# Choosing the bore of a helium Pirani gauge

**Claim:** *A hot-wire gauge stays linear in pressure only while the mean free path exceeds the gap, so a gauge meant for 300 Pa needs a very narrow bore.*

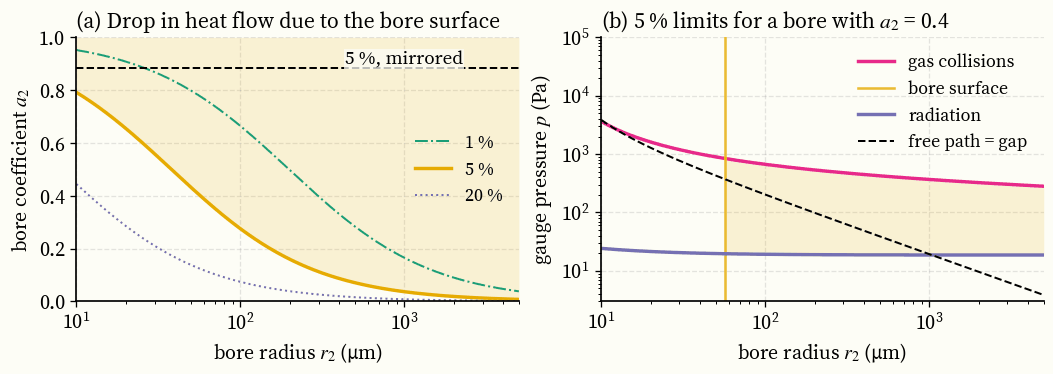

Panel (b) tests this for a 5 µm radius wire at 350 K in a 300 K bore, both with accommodation coefficient 0.4. The claim makes the black dashed line the ceiling. At 300 Pa, that confines the bore radius to a sliver just right of the yellow line, below which the bore surface costs more than 5 % of the heat flow.

The magenta curve is the ceiling that matters: there, gas collisions have lowered the heat flow by 5 %. Follow it to a bore radius of 1 mm. It is still above 300 Pa, and about 20 times higher than the dashed line, so the free path is only about a twentieth of the gap. The heat flow tolerates this because the gas resistance grows as $\ln(r_2/r_1)$, with $r_1$ the wire radius and $r_2$ the bore radius. Much of it sits close to the wire, in series with a large resistance at the poorly accommodating wire surface.

**Choice for 30–300 Pa: a bore radius of 1 mm.** The blue line, where radiation reaches 5 % of the gas heat, lies below this range. In panel (a), the point at 1 mm and $a_2=0.4$ lies above the teal curve, so the bore surface costs less than 1 %. Follow the teal curve down at that radius to find how far $a_2$ may drift before this margin is gone.

The magenta ceiling is a series-resistance estimate, and the blue floor assumes an emissivity of 0.1. The choice also needs a bore that scatters atoms diffusely. If it mirrors those it does not accommodate, the requirement is the flat dashed line in panel (a): widening the bore no longer helps, and you must choose a different surface.